\section*{Comments on the zero-bias anomaly of a disordered film}

\noindent\textbf{Conventions.} Temperature is zero and $E>0$ is measured from the Fermi level. The density of states $\nu$ counts both spins, per energy and area; $\nu_0$ is its value without the interaction correction, and the screening formulas use $\nu=\nu_0$. The sheet conductance is $\sigma=e^2\nu_0D$ with diffusion constant $D$, the sheet resistance is $R=1/\sigma$, and $r=e^2R/h$. The film lies in a uniform medium of permittivity $\varepsilon$. The inverse screening length is $\kappa=e^2\nu_0/(2\varepsilon)$, and $\omega_\kappa=D\kappa^2$. Two-dimensional diffusion holds for frequencies below $1/\tau$, with $\omega_\kappa\tau\gg1$. Euler's constant is $\gamma$.

\subsection*{Comment 1, at ``the interaction is dynamically screened''}

\textbf{Problem.} Find the screened interaction at imaginary frequency $\omega$ and wave number $q$.

\textbf{Solution.} Let a potential energy $u$ act on the electrons and let $n$ be their excess number density. Diffusion is driven by the gradient of $n/\nu_0+u$, the local electrochemical potential. At imaginary frequency the continuity equation reads
\begin{equation}
|\omega|\,n=-Dq^2(n+\nu_0u),\qquad
n=-\frac{\nu_0Dq^2}{Dq^2+|\omega|}\,u .
\end{equation}
The total potential energy is the applied one plus $V_0n$, where $V_0(q)$ is the bare interaction. Eliminating $n$ gives
\begin{equation}
U(q,\omega)=\frac{V_0\,(Dq^2+|\omega|)}{|\omega|+Dq^2(1+\nu_0V_0)} .
\label{U}
\end{equation}
A sheet charge in the uniform medium has $V_0=e^2/(2\varepsilon q)$, so $\nu_0V_0=\kappa/q$. The static limit is $U=V_0/(1+\kappa/q)$, which identifies $\kappa$ as the inverse screening length.

\subsection*{Comment 2, at ``the charge must spread''}

\textbf{Problem.} An electron enters the film at a point and is removed there after imaginary time $t$. Find the factor by which the interaction reduces its amplitude.

\textbf{Solution.} Two premises define the charge-spreading approximation. First, the added density follows the diffusion law, with a source at time 0 and a sink at time $t$:
\begin{equation}
n_q(\omega)=\frac{1-e^{i\omega t}}{Dq^2+|\omega|} .
\end{equation}
Second, the repulsion is represented by a real Gaussian field of variance $\hbar U$, which couples to this density through a phase factor. The average of a Gaussian phase factor is the exponential of minus half its variance. Since $|1-e^{i\omega t}|^2=2(1-\cos\omega t)$, the amplitude acquires $e^{-S(t)}$ with
\begin{equation}
S(t)=\frac1\hbar\int\frac{d\omega}{2\pi}\int\frac{d^2q}{(2\pi)^2}\,
\frac{(1-\cos\omega t)\,U(q,\omega)}{(Dq^2+|\omega|)^2} .
\label{S}
\end{equation}
One factor $Dq^2+|\omega|$ cancels against the numerator of (\ref{U}). With $x=q\sqrt{D/\omega}$ and $W=\nu_0V_0$, the action becomes
\begin{equation}
S=\frac r\pi\int_0^{1/\tau}\!\frac{d\omega}{\omega}(1-\cos\omega t)J(\omega),
\quad
J=\int_0^\infty\!\frac{xW\,dx}{(1+x^2)[1+(1+W)x^2]} .
\label{SJ}
\end{equation}
The prefactor follows from $1/(2\pi^2\hbar\nu_0D)=e^2/(2\pi^2\hbar\sigma)=r/\pi$. The interaction and the geometry enter through $J$.

\subsection*{Comment 3, at ``the momentum integral is logarithmic''}

\textbf{Problem.} Evaluate $J$ for the unscreened bare interaction and identify the two wave numbers that bound the logarithm.

\textbf{Solution.} Here $W=p/x$ with $p=\kappa\sqrt{D/\omega}$. Put $Q=1+px+x^2$. Partial fractions give
\begin{equation}
J=\int_0^\infty\!\frac{p\,dx}{(1+x^2)Q}
=\int_0^\infty\!\left[\frac{Q'}{2Q}-\frac{x}{1+x^2}+\frac{p}{2Q}\right]dx .
\end{equation}
The first two terms integrate to $\frac12\ln[Q/(1+x^2)]$, which vanishes at both limits. For $p>2$ write $p=2\cosh\theta$. The last term then gives
\begin{equation}
J=\theta\coth\theta .
\label{theta}
\end{equation}
For $p\gg1$ this tends to $\ln p=\frac12\ln(\omega_\kappa/\omega)$. The integrand behaves as $1/x$ between $x=1/p$ and $x=1$, that is, between $q=\omega/(D\kappa)$ and $q=\sqrt{\omega/D}$. At the lower edge the screened charge relaxes at the rate $\omega$; at the upper edge free diffusion does. The gap between these two scales is the source of the second logarithm.

\subsection*{Comment 4, at ``to logarithmic accuracy''}

\textbf{Problem.} Do the frequency integral for $t\gg\tau$, with its constants.

\textbf{Solution.} For $0<s<1$ and $t\gg\tau$,
\begin{equation}
\int_0^{1/\tau}\!(1-\cos\omega t)\,\omega^{s-1}d\omega
=\frac{\tau^{-s}}s-t^{-s}\,\Gamma(s)\cos\frac{\pi s}2 ,
\end{equation}
up to terms that vanish as $t/\tau\to\infty$. Near $s=0$ the product $\Gamma(s)\cos(\pi s/2)$ is $1/s-\gamma+s(\gamma^2/2-\pi^2/24)$. The term of order $s^0$ gives the integral with weight $1/\omega$, and the term of order $s$ gives the one with weight $(\ln\omega)/\omega$. Inserting $J=\frac12\ln(\omega_\kappa/\omega)$ into (\ref{SJ}) yields
\begin{equation}
S(t)=\frac{r}{4\pi}\left[\left(\ln\frac t\tau+\gamma\right)
\left(\ln(\omega_\kappa^2\tau t)+\gamma\right)-\frac{\pi^2}{12}\right].
\label{St}
\end{equation}

\subsection*{Comment 5, at ``replace $t$ by $\hbar/E$''}

\textbf{Problem.} Turn the time dependence into an energy dependence at first order in $S$.

\textbf{Solution.} The amplitude for an electron added above the Fermi level is the Laplace transform of its density of states. A constant $\nu_0$ gives $\nu_0\hbar/t$, so
\begin{equation}
\int_0^\infty\nu(E)\,e^{-Et/\hbar}dE=\frac{\nu_0\hbar}{t}\,e^{-S(t)} .
\label{lap}
\end{equation}
Define $L_1=\ln(\hbar/E\tau)$ and $L_2=\ln(\hbar\omega_\kappa^2\tau/E)$. With $y=Et/\hbar$, these are $\ln(t/\tau)-\ln y$ and $\ln(\omega_\kappa^2\tau t)-\ln y$. The integrals of $e^{-y}\ln y$ and $e^{-y}\ln^2y$ over positive $y$ are $-\gamma$ and $\gamma^2+\pi^2/6$. The transform of $L_1L_2$ is therefore $\hbar/t$ times the product of brackets in (\ref{St}) plus $\pi^2/6$. Matching the constants gives
\begin{equation}
\frac{\delta\nu}{\nu_0}=-\frac{e^2}{8\pi^2\hbar\sigma}
\left[\ln\frac{\hbar}{E\tau}\,\ln\frac{\hbar D^2\kappa^4\tau}{E}-\frac{\pi^2}4\right],
\label{main}
\end{equation}
for $E\ll\hbar/\tau$. The constants $\gamma$ have cancelled, so replacing $t$ by $\hbar/E$ in the bare logarithms leaves an additive constant and no single logarithm as its error.

\subsection*{Comment 6, at ``the correction exponentiates''}

\textbf{Problem.} Invert (\ref{lap}) without expanding $e^{-S}$.

\textbf{Solution.} Choose $t_E=\hbar e^{-\gamma}/E$, at which the brackets in (\ref{St}) equal $L_1$ and $L_2$. Since $S$ is quadratic in $\ln t$,
\begin{equation}
S(t)=S_E+\alpha\ln\frac t{t_E}+\frac r{4\pi}\ln^2\frac t{t_E},\qquad
\alpha=\frac r{4\pi}(L_1+L_2),
\end{equation}
with $S_E=(r/4\pi)(L_1L_2-\pi^2/12)$. Drop the quadratic term. The transform of $E^\alpha$ is $\Gamma(1+\alpha)(\hbar/t)^{1+\alpha}$, hence
\begin{equation}
\frac{\nu(E)}{\nu_0}=\frac{e^{-S_E-\gamma\alpha}}{\Gamma(1+\alpha)} .
\label{exp}
\end{equation}
This is positive for every $r$, whereas $1+\delta\nu/\nu_0$ from (\ref{main}) turns negative at large $r$. To keep the quadratic term, continue (\ref{St}) to complex $t$ and fold the inverse-transform contour onto the negative axis:
\begin{equation}
\frac{\nu(E)}{\nu_0}=-\frac1\pi\int_{-\infty}^{\infty}\!d\ell\;
e^{-e^{\ell}-\mathrm{Re}\,S}\,\sin(\mathrm{Im}\,S),
\label{cut}
\end{equation}
where $S$ is taken at $\ln(Et/\hbar)=\ell+i\pi$.

\subsection*{Comment 7, at ``a nearby electrode removes one logarithm''}

\textbf{Problem.} Place an ideal metal plane parallel to the film at distance $d$ and repeat the calculation.

\textbf{Solution.} The image charge changes the bare interaction to
\begin{equation}
V_0(q)=\frac{e^2}{2\varepsilon q}\left(1-e^{-2qd}\right),
\label{image}
\end{equation}
which tends to the constant $e^2d/\varepsilon$ for $qd\ll1$. In this limit $W=2\kappa d$ does not depend on $x$, and the integral in (\ref{SJ}) is
\begin{equation}
J_g=\frac12\ln(1+2\kappa d) .
\end{equation}
The screened charge now also diffuses, with constant $D(1+2\kappa d)$. Both edges of the wave-number integral scale as $\sqrt\omega$, and their ratio is fixed. The remaining frequency integral gives $S=\alpha_g[\ln(t/\tau)+\gamma]$, and (\ref{lap}) inverts to a power law:
\begin{equation}
\frac{\nu}{\nu_0}=\frac{e^{-\gamma\alpha_g}}{\Gamma(1+\alpha_g)}
\left(\frac{E\tau}\hbar\right)^{\alpha_g},\qquad
\alpha_g=\frac r{2\pi}\ln(1+2\kappa d).
\label{gate}
\end{equation}
At first order in $r$ this is $\delta\nu/\nu_0=-\alpha_g\ln(\hbar/E\tau)$, a single logarithm.

\subsection*{Comment 8, at ``other dimensions follow by power counting''}

\textbf{Problem.} Find the sign and coefficient of the first-order correction in a bulk conductor and in a wire with a nearby electrode.

\textbf{Solution.} Now $\nu_0$ is per volume or per length, and $d^2q/(2\pi)^2$ in (\ref{S}) takes the matching dimension.

In the bulk, take $\nu_0V_0\gg1$ at the wave numbers that contribute. The wave-number integral is then $1/(4\pi\nu_0D^{3/2}\sqrt\omega)$. The part of $S$ without the cosine is a cutoff-dependent constant, which shifts $\nu(0)$. The cosine part is $-\sqrt{\pi/2t}\,/(4\pi^2\hbar\nu_0D^{3/2})$. Its minus sign makes the density of states rise with energy:
\begin{equation}
\nu(E)-\nu(0)=+\frac{\sqrt2}{4\pi^2}\,\frac{\sqrt E}{(\hbar D)^{3/2}} .
\end{equation}

In the wire the electrode makes $V_0$ constant. Let $D_*=D(1+\nu_0V_0)$. The wave-number integral is $V_0/[2(\sqrt D+\sqrt{D_*})\,\omega^{3/2}]$, and the integral of $(1-\cos\omega t)\,\omega^{-3/2}$ over positive $\omega$ is $\sqrt{2\pi t}$. The action grows as $\sqrt t$, and
\begin{equation}
\delta\nu(E)=-\frac{\sqrt{D_*}-\sqrt D}{\sqrt2\,\pi D\,\sqrt{\hbar E}} .
\end{equation}
This holds while $|\delta\nu|\ll\nu_0$, a condition that fails as $E\to0$.

\subsection*{Comment 9, at ``the film approaches $h/e^2$''}

\textbf{Problem.} A model metal electrode layer on a chip is thinned until its sheet resistance nears $h/e^2=2.58 \times 10^{4}\,\Omega$. Compare its density of states at $E=1$ meV for two resistances, with and without a gate electrode.

\textbf{Solution.} The following parameters are assumed: sheet resistances of 2000 and 20000 $\Omega$, thickness 0.5 nm, $\nu_0=5 \times 10^{18}\ \mathrm{eV^{-1}m^{-2}}$, relative permittivity 4, $\tau=10^{-14}$ s and gate distance 2 nm. The diffusive, Gaussian premises of Comment 2 are also assumed to hold at both resistances.

They give $\kappa=11.3\ \mathrm{nm^{-1}}$. For the more resistive film, $r=0.775$, $D=0.624\ \mathrm{cm^2/s}$ and $\omega_\kappa\tau=79.8$. Its diffusion length $\sqrt{D\tau}=0.790$ nm exceeds the thickness, so the motion beyond $\tau$ is two-dimensional. The logarithms are $L_1=4.19$ and $L_2=12.9$. The results are:

\begin{center}
\begin{tabular}{lcc}
Sheet resistance ($\Omega$) & 2000 & 20000\\
\hline
$\delta\nu/\nu_0$, first order (\ref{main}) & −0.438 & −3.19\\
$\nu/\nu_0$, no gate (\ref{exp}) & 0.630 & 0.0197\\
$\alpha_g$ & 0.0473 & 0.473\\
$\nu/\nu_0$, gate (\ref{gate}) & 0.819 & 0.119
\end{tabular}
\end{center}

For the more resistive film the first-order correction lies below $-1$ and would make $\nu$ negative. The exponentiated form remains positive. Keeping the quadratic term through (\ref{cut}) gives 0.0190 in place of 0.0197.

The gated entries use the constant interaction $e^2d/\varepsilon$ up to the cutoff. For the more resistive film, the full interaction (\ref{image}) multiplies $J_g$ by 0.981 at $\hbar\omega=E$ and by 0.836 at $\omega=1/\tau$. The constant interaction therefore overstates the suppression at both frequencies.

The gate raises the density of states at both resistances. At $R=h/e^2$ the gated model has $\alpha_g=0.610$. The tunnelling density of states then vanishes at the Fermi level as a power of $E$ with this exponent.

Energy $E$ is varied in the figure, which shows $\nu/\nu_0$ from (\ref{exp}) without a gate and from (\ref{gate}) with one, for sheet resistances of 2000 and 20000 $\Omega$. The other parameters are fixed at $\nu_0=5 \times 10^{18}\ \mathrm{eV^{-1}m^{-2}}$, relative permittivity 4, $\tau=10^{-14}$ s and, for the gated curves, $d=2$ nm. On the logarithmic axes the gated curves are straight lines, whereas the curves without a gate lie lower and steepen towards the Fermi level, most visibly for the more resistive film.

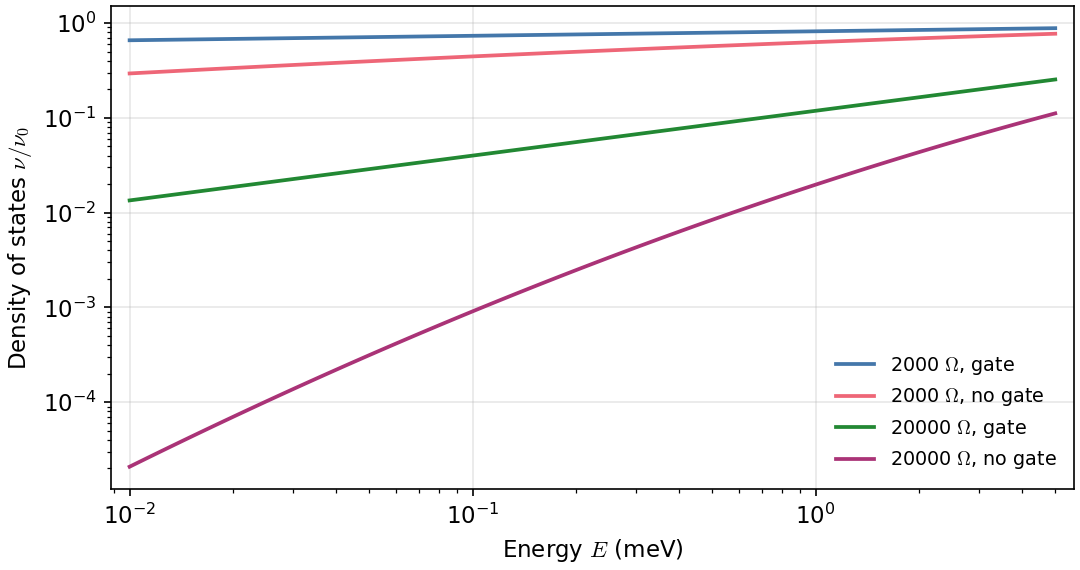

